# How the mismatch limit sets the size of a CaF₂/MoS₂ cell

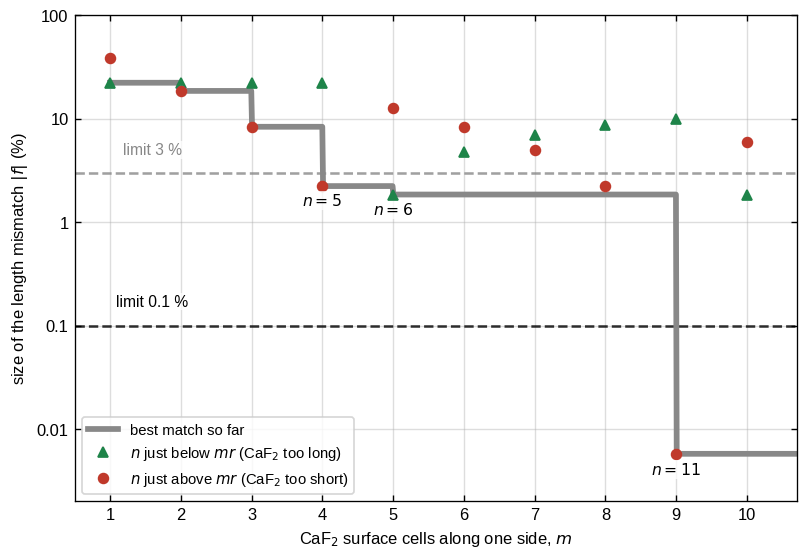

**The claim:** "The stricter the mismatch limit, the larger the model. If you ask for a match ten times better, you must pay for it in atoms."

**What the figure says:** follow the grey line and see where it drops through the limit you choose.

The search looks for a repeating cell shared by a CaF₂(111) film and a MoS₂ layer, with their crystal axes parallel. It lays $m$ CaF₂ surface cells along one side and asks how many MoS₂ cells, $n$, have nearly the same length. The ratio of the two lattice constants is $r = 0.3862/0.3160 = 1.22215$, so the ideal $n$ would be $mr$. This is not a whole number, so the search tries the integers just below and just above it: the green triangle and the red circle. The grey line keeps the best match so far, and the search stops at the first $m$ where that line falls below the limit.

Now use the limit as a setting. At 3 %, the search stops at $m=4$. Lower it to 2 %, and it stops at $m=5$. With one CaF₂ trilayer on one MoS₂ layer, each with three atoms per surface cell, the model has $3(m^2+n^2)$ atoms. The count therefore rises from $3(16+25)=123$ to $3(25+36)=183$. So far the claim holds.

Next, set the limit to 1 %. The grey line runs flat past several larger cells before it drops through this level. Read $m$ at that drop, and $n$ at its foot: the formula gives 606 atoms. Then tighten the limit tenfold, to the black dashed line. It cuts the same vertical drop, so the cell is the same and the extra precision costs no atoms at all.

The drop is so deep because of a near-coincidence between whole numbers. Divide the $n$ at its foot by its $m$, and the result differs from $r$ by only about 0.00007. The larger cells passed on the way have no such luck. The red circle at $m=8$ sits exactly as high as the one at $m=4$, because 8 on 10 is just 4 on 5 laid twice along the side.

The free gain does have a floor. The lattice constants are rounded to 0.0001 nm, which allows a mismatch of up to about 0.035 % for this last cell. It passes a limit of 0.1 % safely, but a limit of 0.01 % would test the rounding more than the crystals.

**The claim, corrected:** a stricter limit never gives a smaller cell, but the cost comes in steps. Before choosing a limit, find the steps: just below one, a slightly looser limit may save many atoms, while along a tall drop a much stricter one costs nothing.